**Charge-exchange straggling of a two-state ion**

An ion that switches between two charge states in a target loses energy at two alternating rates. Two ions that cross the same foil spend different shares of their path in each state, so they leave with different energies. The derivation below gives the variance of this energy loss for any foil thickness and any entrance state, and then its growth rate in a thick target.

**1. Premises and conventions**

The target has N atoms per unit volume, and x is the path length inside it. The ion travels straight along the foil normal, so a foil of thickness t gives a path length t. The premises are:

(a) The ion is in state 0 or state 1. State 1 has the higher charge. Electron loss takes 0 to 1 with cross section σl, and electron capture takes 1 to 0 with cross section σc. Both cross sections are positive.

(b) The chance of a change in the next path element dx depends on the present state alone. It is Nσl dx from state 0 and Nσc dx from state 1.

(c) In state s the ion loses energy at the steady rate N Ss per unit path. Ss is the stopping cross section of that state, an energy times an area. Section 7 relaxes the word "steady".

(d) S0, S1, σc and σl are constant along the path.

(e) Energy exchanged in the charge-changing event itself is left out, apart from what S0 and S1 contain.

Abbreviations:

σ = σc + σl
λ = Nσ
ΔS = S1 − S0
ε = ΔS/σ

Here λ is an inverse length and ε is an energy, which carries the sign of ΔS.

**2. State probabilities**

Let P(x) be the probability of state 1 at depth x. Gain by loss of an electron and removal by capture give

dP/dx = Nσl (1 − P) − Nσc P = Nσl − λP.

The stationary value follows from dP/dx = 0. It defines the equilibrium fractions

F1 = σl/σ, F0 = σc/σ, F0 + F1 = 1.

With P(0) = p, the solution of this linear equation is

P(x) = F1 + (p − F1) e^(−λx).

The depth enters through λx alone, so we use the dimensionless depth u = λx. In this variable the change 0 → 1 has rate Nσl/λ = F1, the change 1 → 0 has rate F0, and

P(u) = F1 + d e^(−u), with d = p − F1.

An ion that enters in state 0 has p = 0 and d = −F1. One that enters in state 1 has p = 1 and d = F0.

**3. Energy loss as an occupation integral**

Let η(u) be 1 while the ion is in state 1 and 0 while it is in state 0. The momentary stopping cross section is then S0 + ΔS η. The energy lost down to thickness t is

Q = N ∫₀ᵗ (S0 + ΔS η) dx = N S0 t + ε J, with J = ∫₀ᵘ η(a) da and u = λt.

The factor ε arises because N ΔS dx = N ΔS du/λ = (ΔS/σ) du. The first term of Q is the same for every ion, so

Var(Q) = ε² Var(J).

The mean of η is P, which gives the mean of J:

⟨J⟩ = ∫₀ᵘ P(a) da = F1 u + d (1 − e^(−u)).

**4. Correlation between two depths**

Take two depths a and b with b ≥ a. The product η(a)η(b) equals 1 when the ion is in state 1 at both depths, and is 0 otherwise. By premise (b), an ion known to be in state 1 at a starts afresh there with p = 1. Its probability of being in state 1 at b is therefore F1 + F0 e^(−(b−a)). Hence

⟨η(a)η(b)⟩ = P(a) [F1 + F0 e^(−(b−a))].

The solution of Section 2, started at a with the value P(a), also gives

P(b) = F1 + [P(a) − F1] e^(−(b−a)).

The covariance is the mean product minus the product of the means:

Cov = P(a) [F1 + F0 e^(−(b−a))] − P(a) P(b)
= P(a) e^(−(b−a)) [F0 + F1 − P(a)]
= P(a) [1 − P(a)] e^(−(b−a)).

The memory of the state thus decays over the path length 1/λ = 1/[N(σc + σl)]. The sum of the two cross sections appears because both kinds of change erase the memory.

**5. Variance at any thickness**

The variance of an integral is the double integral of the covariance. The region b < a contributes as much as the region b > a, which gives a factor 2:

Var(J) = 2 ∫₀ᵘ da P(a)[1 − P(a)] ∫ₐᵘ db e^(−(b−a))
= 2 ∫₀ᵘ P(a)[1 − P(a)] [1 − e^(−(u−a))] da.

Insert P(a) = F1 + d e^(−a) and 1 − P(a) = F0 − d e^(−a):

P(1 − P) = F0F1 + d(F0 − F1) e^(−a) − d² e^(−2a).

Three elementary integrals remain:

∫₀ᵘ [1 − e^(−(u−a))] da = u − 1 + e^(−u)

∫₀ᵘ [e^(−a) − e^(−u)] da = 1 − e^(−u) − u e^(−u)

∫₀ᵘ [e^(−2a) − e^(−u−a)] da = (1 − e^(−2u))/2 − e^(−u)(1 − e^(−u)) = (1 − e^(−u))²/2

Together they give the variance under premises (a) to (e):

Var(Q) = 2ε² { F0F1 [u − 1 + e^(−u)] + d(F0 − F1) [1 − e^(−u) − u e^(−u)] − d² (1 − e^(−u))²/2 }, with u = N(σc + σl)t.

For an ion that enters with equilibrium probabilities, d = 0 and the first bracket alone remains.

**6. Thick-target rate**

A thick target here means u ≫ 1, with premise (d) still in force. As u grows, every term with e^(−u) tends to zero, including u e^(−u). What remains is

Var(Q) → 2ε² [F0F1 u − F0F1 + d(F0 − F1) − d²/2].

The entrance state sits in the constant part, through d. The part that grows with thickness does not contain d. Division by t, with u/t = Nσ and ε² = ΔS²/σ², gives

**lim Var(Q)/t = 2N F0F1 (S1 − S0)²/(σc + σl).**

This is the charge-exchange variance rate, in energy squared per length. Insertion of the equilibrium fractions gives the equivalent form

2N σcσl (S1 − S0)²/(σc + σl)³.

Three consequences follow:

• If S1 = S0, the rate vanishes, since switching then leaves the energy loss unchanged.

• If both charge-changing cross sections are multiplied by the same factor, F0 and F1 stay as they are and the rate is divided by that factor. Faster switching averages the two stopping rates better.

• At fixed σ and ΔS the rate is largest for F0 = F1 = 1/2, because F0F1 = 1/4 − (F1 − 1/2)².

**7. Adding the straggling within each state**

Now let the loss in state s fluctuate as well. For a given history of states, let the loss have the mean N∫(S0 + ΔS η)dx used above, and let independent collisions add a variance N Ws per unit path in state s. The law of total variance splits the full variance into two parts: the average of the variance at given history, and the variance of the mean at given history. The second part is Var(Q) of Section 5. The first is N∫[W0(1 − P) + W1P]dx, whose rate tends to N(F0W0 + F1W1) because P tends to F1. The full thick-target rate is therefore

N(F0W0 + F1W1) + 2N F0F1 (S1 − S0)²/(σc + σl).

Under these premises the charge-exchange term adds to the collisional one without a cross term.

**8. A second route to the factor 2**

The thick-target rate also follows from a generating function, without the covariance. Let g0(u) and g1(u) be the averages of e^(θJ) over ions that are in state 0 or state 1 at u, each weighted with the probability of that state. J grows at unit rate in state 1 and is constant in state 0, so

dg0/du = −F1 g0 + F0 g1
dg1/du = F1 g0 − F0 g1 + θ g1.

Solutions proportional to e^(ku) require

k² + (1 − θ)k − F1θ = 0.

At θ = 0 the roots are 0 and −1. They are distinct, so near θ = 0 both roots and the amplitudes of their exponentials are smooth in θ. At θ = 0 the sum g0 + g1 equals 1 at every u, so there the root near −1 has zero amplitude. Its contribution to the second θ-derivative of ln(g0 + g1) at θ = 0 is then a polynomial in u times decaying exponentials, which tends to zero. This second derivative is Var(J). Its part that grows with u is k″(0)u, where k is the root that starts from 0.

Differentiate the quadratic once and set θ = 0, k = 0: this gives k′ = F1. Differentiate it twice and set the same values:

2k′² + k″ − 2k′ = 0, so k″ = 2F1 − 2F1² = 2F0F1.

The variance of J grows as 2F0F1u, in agreement with Section 6.

**9. Illustration: 3 MeV phosphorus in a carbon foil**

Consider a model of phosphorus ions of 3 MeV in a carbon foil of thickness 20 nm, with two neighbouring charge states. All material parameters are assumed, so the results belong to the model:

• atom density N = 10²³ cm⁻³
• stopping cross sections S0 = 1.8 × 10⁻¹³ eV cm² and S1 = 2.2 × 10⁻¹³ eV cm²
• capture cross section σc = 10⁻¹⁶ cm²
• loss cross section σl = 1.5 × 10⁻¹⁶ cm²

The ions enter in state 0, so p = 0 and d = −F1.

Step 1, fractions. The sum is σ = 2.50 × 10⁻¹⁶ cm², which gives F0 = 0.400 and F1 = 0.600.

Step 2, memory length. 1/λ = 1/(Nσ) = 0.400 nm. The foil has u = 50, and e^(−u) = 1.93 × 10⁻²². The foil is thick in the sense of Section 6.

Step 3, energy scale. ε = (S1 − S0)/σ = 160 eV.

Step 4, variance rate. 2N F0F1(S1 − S0)²/σ = 30720 eV²/nm.

Step 5, spread. Multiplication by t and a square root give a standard deviation of 784 eV from the thick-target rate. The full expression of Section 5, with the entrance state included, gives 774 eV. The difference comes from the constant part of the variance, which is negative for these parameters.

How thick must the foil be before the thick-target rate alone gives the variance? The plot shows the full Var(Q) of Section 5, divided by the thick-target rate times t, against thickness for three entrance conditions, with N, σc and σl held at the values above. At one memory length all three ratios are still far below 1, and they approach 1 only over many memory lengths; for entrance in state 0 the ratio is 0.975 at 20 nm.

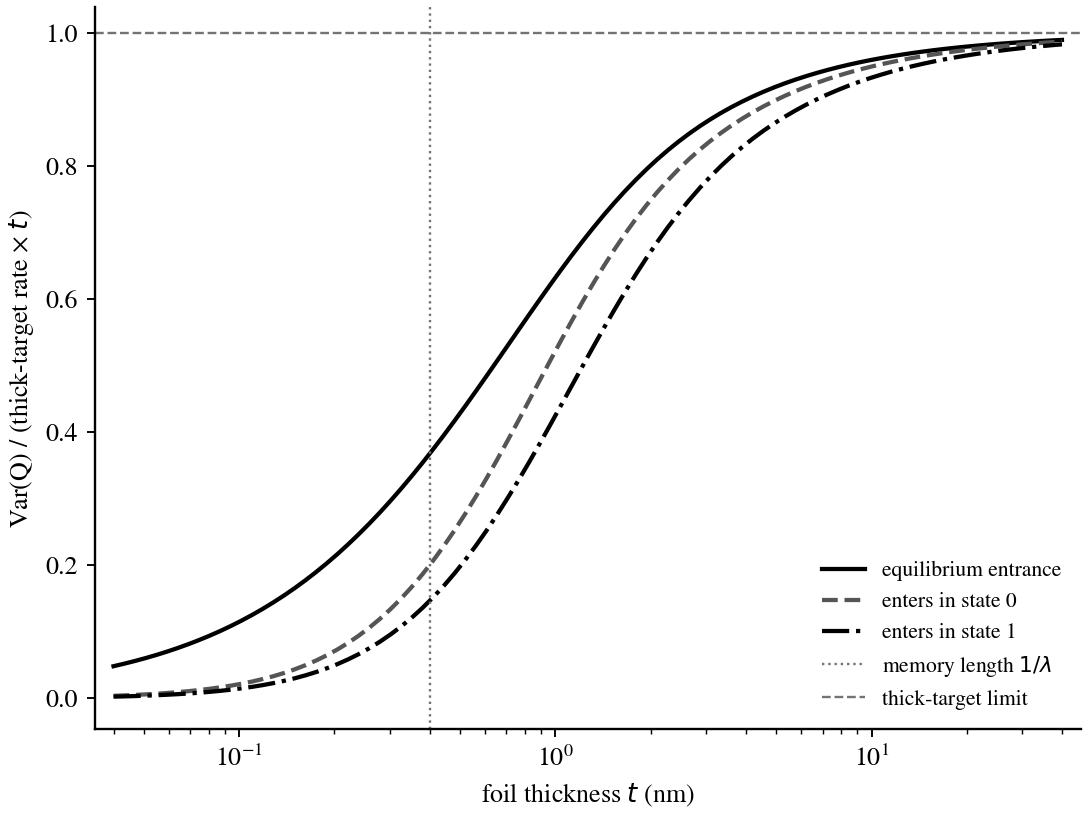

Step 6, mean loss. N S0 t + ε⟨J⟩ = 40.7 keV, which is 1.36 % of the beam energy. This is the energy interval over which the model holds its cross sections constant.

In this model, charge exchange alone therefore gives the transmitted beam an energy spread of 774 eV (one standard deviation), or 1.90 % of the mean energy loss.